Reorganisation energy and intrinsic barrier in the Marcus relation

THE WRONG ATTEMPT

Student: My activation free energy for a halide exchange is marked wrong, with the note that I confused the reorganisation energy with the intrinsic barrier. Both measure the cost of the same distortion, so why can't one stand for the other?

Lecturer: They belong to different amounts of that distortion, and exchanging them makes your answer wrong. State your premises first, and then the wrong attempt line by line.

Student: The reaction is the gas-phase SN2 exchange of a halide ion X⁻ with a methyl halide CH₃Y. I model it in three steps, through two ion–molecule complexes:

X⁻ + CH₃Y ⇌ X⁻···CH₃Y → XCH₃···Y⁻ ⇌ XCH₃ + Y⁻

All free energies are molar standard values at T = 300 K, with the ideal gas at 1 bar as the standard state. The work term w_r is the free energy of forming the reactant complex from the separated reactants, and w_p is that of forming the product complex from the separated products. If the overall reaction has the free energy ΔG°, the central step has

ΔG = ΔG° + w_p − w_r.   (1)

I write ΔG* for the barrier measured from the reactant complex, and ΔG‡ = w_r + ΔG* for the activation free energy measured from the separated reactants. The intrinsic barrier G₀ is the value of ΔG* at ΔG = 0, as in an identity exchange with X = Y. The Brønsted coefficient is α = ∂ΔG*/∂ΔG at fixed G₀.

Lecturer: A rate needs further premises.

Student: I assume that collisions with a bath gas keep the reactant complex in thermal equilibrium and that the transmission coefficient is one. Transition-state theory then gives the first-order rate constant of the central step,

k = (k_B T/h) exp(−ΔG*/RT),   (2)

where k_B, h and R are the Boltzmann, Planck and gas constants.

My numbers are assumed parameters of a model and describe no particular pair of halogens. All exchanges of the model family, the identity exchange included, share G₀ = 50 kJ/mol. For the exchange in question I assume w_r = −25 kJ/mol, w_p = −15 kJ/mol and ΔG° = −30 kJ/mol, so that (1) gives ΔG = -20 kJ/mol.

Here is the wrong attempt. It starts from the Marcus formula written with the reorganisation energy λ:

(A1) ΔG* = (λ + ΔG)²/(4λ)

(A2) λ is the barrier without driving force, so λ = G₀.

(A3) ΔG* = (G₀ + ΔG)²/(4G₀) = 4.5 kJ/mol

(A4) ΔG‡ = -20.5 kJ/mol and k = 1.03 × 10¹² s⁻¹

(A5) α = ½(1 + ΔG/G₀) = 0.30 and ∂α/∂ΔG = 1/(2G₀)

My wrong conclusion was that the transition state lies below the separated reactants in free energy.

THE SYMPTOM

Student: But I checked it. The coefficient α lies between 0 and 1, and detailed balance holds: the reverse barrier follows on replacing ΔG by −ΔG, and forward minus reverse gives ΔG.

Lecturer: Do that subtraction with λ left open:

[(λ + ΔG)² − (λ − ΔG)²]/(4λ) = ΔG.

Since λ cancels, detailed balance cannot test the value you gave it. The slope of (A1) is ½(1 + ΔG/λ), which lies between 0 and 1 for any λ greater than |ΔG|, so that check leaves λ open too.

Student: Then is the negative ΔG‡ the giveaway?

Lecturer: No. With a negative w_r, the sum w_r + ΔG* is negative whenever the central barrier is smaller than the depth of the well, and your premises allow that. The test that decides is the identity exchange, for which you know the answer beforehand. Put ΔG = 0 into (A3).

Student: It gives ΔG* = G₀/4 = 12.5 kJ/mol.

Lecturer: Yet you defined G₀ as the value of ΔG* at ΔG = 0, and you put in 50 kJ/mol. Your formula returns a quarter of its own input. That contradiction is the symptom.

Student: Couldn't the missing part be hidden in the work term?

Lecturer: G₀ and ΔG* are both measured from the reactant complex, so w_r enters neither side of the comparison. A change of w_r shifts the complex and the transition state together and leaves the contradiction in place.

THE FAULTY LINE

Student: Then either (A1) or (A2) is at fault, because the rest is substitution and differentiation.

Lecturer: The faulty line is (A2), and deriving (A1) shows why. Let a dimensionless coordinate x describe the transfer of the methyl group, with x = 0 at the reactant complex and x = 1 at the product complex. Give each bonding pattern, C–Y and X–C, a parabolic free energy, and let the two parabolas have equal curvature. With the reactant complex as the zero,

G_R(x) = λx²,   G_P(x) = λ(1 − x)² + ΔG.   (3)

For this transfer of a bonded group we assume that the system follows the lower of the two curves, with no rounding where they cross. We take the crossing as the transition state of (2).

Now read the meaning of λ from (3). It equals G_R(1) − G_R(0), the cost of carrying the reactant bonding pattern all the way to the product geometry. That is the reorganisation energy.

Student: And that is the distortion the reaction has to make.

Lecturer: The system leaves the reactant curve before it gets there. At ΔG = 0 the parabolas are mirror images and cross at x = ½, beyond which the product curve is the lower one. Half the displacement on a parabola costs a quarter of the free energy:

G₀ = λ(½)² = λ/4.   (4)

Line (A2) must therefore read λ = 4G₀, which is 200 kJ/mol in your model.

Student: That 4 rests on a sharp crossing. If the two bonding patterns mix, couldn't the barrier come out equal to λ after all?

Lecturer: Test it at ΔG = 0 with a constant coupling V, where 0 < V < λ/2. Take as the profile the lower eigenvalue of the two-state matrix with G_R and G_P on the diagonal and V off it. With s = √[λ²(x − ½)² + V²], that eigenvalue is

½(G_R + G_P) − s = [(s − λ/2)² − V²]/λ.

Its minima lie at s = λ/2, and the top between them lies at x = ½, where s = V. The barrier is their difference, (λ/2 − V)²/λ, which is smaller than λ/4. This mixing moves the barrier further from λ, so it cannot rescue (A2). We return to V = 0 for the rest.

THE MENDED DERIVATION

Student: For a general ΔG, I equate the two curves in (3). The terms in x² cancel because the curvatures are equal, which leaves λ(2x − 1) = ΔG. The crossing is at

x‡ = ½(1 + ΔG/λ).   (5)

Its height is λx‡² = (λ + ΔG)²/(4λ), so (A1) stands. Inserting λ = 4G₀ and adding the work term gives

ΔG‡ = w_r + G₀[1 + ΔG/(4G₀)]².   (6)

Lecturer: That is the Marcus quadratic free-energy relation. Its central part expands to

ΔG* = G₀ + ΔG/2 + ΔG²/(16G₀),   (7)

which returns G₀ at ΔG = 0 and so passes the test that (A3) failed. Differentiating at fixed G₀ gives the Brønsted coefficient and the Brønsted curvature:

α = ½[1 + ΔG/(4G₀)],   ∂α/∂ΔG = 1/(8G₀).   (8)

Comparison with (5) shows that α = x‡. In this model the slope equals the position of the transition state, which moves towards the reactant complex as ΔG becomes more negative. If the work terms are also held fixed, (1) makes α equal to ∂ΔG‡/∂ΔG°.

Student: A Brønsted plot shows ln k against ln K. Does a positive ∂α/∂ΔG make it bend upwards?

Lecturer: It bends downwards. The equilibrium constant of the central step is K = exp(−ΔG/RT), so ΔG = −RT ln K. At fixed temperature, (2) and (8) then give

∂ln k/∂ln K = α,   ∂²ln k/∂(ln K)² = −RT/(8G₀).   (9)

For your parameters the second derivative is −0.00624.

Student: I still distrust (6). Below ΔG = −4G₀ it makes the barrier grow again as the reaction becomes more favourable.

Lecturer: There the premises no longer give a barrier between two complexes. The reactant minimum lies on the lower curve if G_P(0) > G_R(0), that is, if ΔG > −λ. The product minimum lies on it if G_R(1) > G_P(1), that is, if ΔG < λ. Two wells with a crossing between them thus require

|ΔG| < 4G₀,   (10)

which is the same as 0 < α < 1. Outside this range the lower curve has a single well, and the height of the crossing is no barrier between wells.

In your model the range is |ΔG| < 200 kJ/mol, and the slip shrinks it to |ΔG| < 50 kJ/mol. For a member of the family with ΔG = −80 kJ/mol, line (A5) gives α = -0.30, and you would conclude that the reactant well had vanished. The mended formulas give α = 0.30 and a central barrier of 18.0 kJ/mol.

THE SIZE OF THE ERROR

Student: So do I multiply my barrier by 4?

Lecturer: That repairs the identity exchange, but it fails for your reaction. Expand (A3):

ΔG*(wrong) = G₀/4 + ΔG/2 + ΔG²/(4G₀).

Compared with (7), the constant term is 4 times too small, the linear term is right, and the quadratic term is 4 times too large. The amount by which you underestimate the barrier is

δ = ΔG*(mended) − ΔG*(wrong) = 3G₀/4 − 3ΔG²/(16G₀).   (11)

The work term and the prefactor are the same in both calculations, so δ is also the error in ΔG‡, and

k(wrong)/k(mended) = exp(δ/RT).   (12)

For three members of the model family this gives the following, with free energies in kJ/mol.

ΔG | ΔG* mended | ΔG* wrong | α mended | α wrong | k(wrong)/k(mended)
0 | 50.0 | 12.5 | ½ | ½ | 3.38 × 10⁶
-20 | 40.5 | 4.5 | 0.45 | 0.30 | 1.85 × 10⁶
−40 | 32.0 | 0.5 | 0.40 | 0.10 | 3.05 × 10⁵

Student: The error falls down the table, and (11) vanishes at ΔG = −2G₀. Isn't my formula right there?

Lecturer: Two different parabolas intersect there. Both give ΔG* = G₀/4, but the mended slope is ¼ and yours is −½. Agreement of one barrier therefore does not establish the relation.

To see that intersection, plot the mended barrier (7) and your barrier (A3) against ΔG, both with G₀ = 50 kJ/mol. At ΔG = 0 the mended curve passes through G₀, while yours reaches only a quarter of it. Yours falls to zero at ΔG = −G₀ and rises again towards more negative ΔG, so the two meet at ΔG = −2G₀ = -100 kJ/mol with slopes of opposite sign.

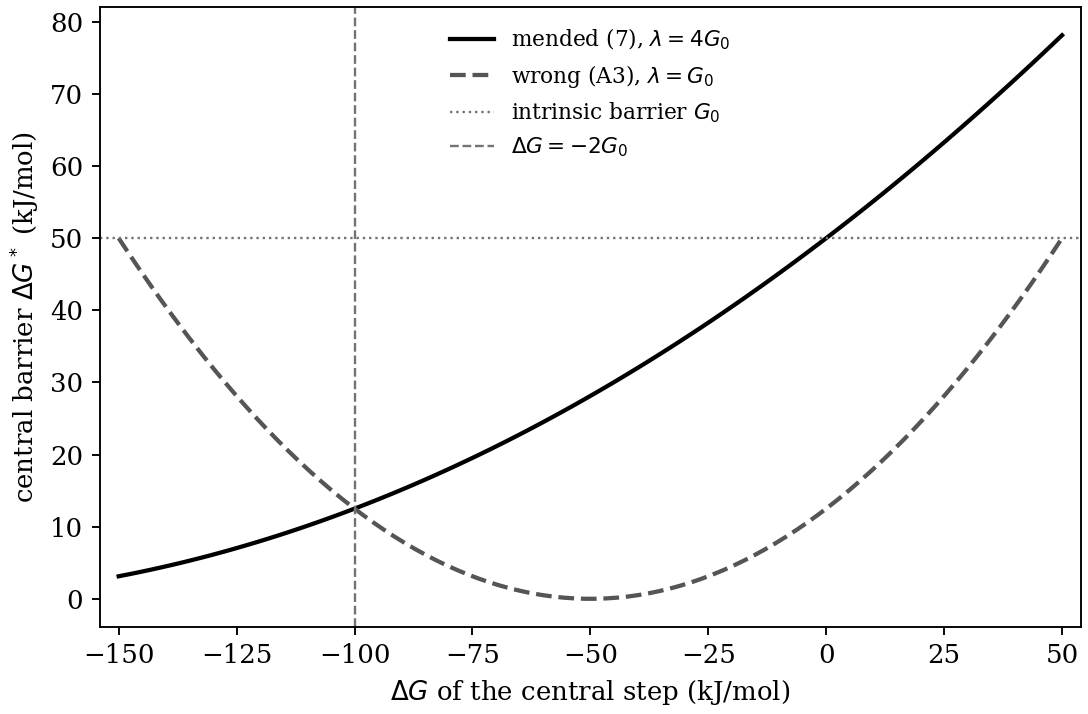

Student: What if I want just the rate relative to the identity exchange? The term 3G₀/4 cancels in that ratio.

Lecturer: It does, but the quadratic term of (11) survives. Your relative rate is the mended one multiplied by exp[−3ΔG²/(16G₀RT)], which is 0.55 for your reaction. Your Brønsted curvature is 4 times too large at every ΔG: 0.0100 mol/kJ in place of 0.00250 mol/kJ.

The slip also acts in reverse. If you were given the model's correct curvature and solved (A5) for the intrinsic barrier, you would obtain 200 kJ/mol. That is λ, and it is 4 times G₀.

Student: Then for my exchange the mended central barrier is 40.5 kJ/mol, with α = 0.45 and k = 5.55 × 10⁵ s⁻¹. The slip lowered the barrier by 36.0 kJ/mol and made the rate constant too large by a factor of 1.85 × 10⁶. It also reversed the sign of the activation free energy: ΔG‡ is +15.5 kJ/mol where I had -20.5 kJ/mol, so the model's transition state lies above the separated reactants in standard free energy.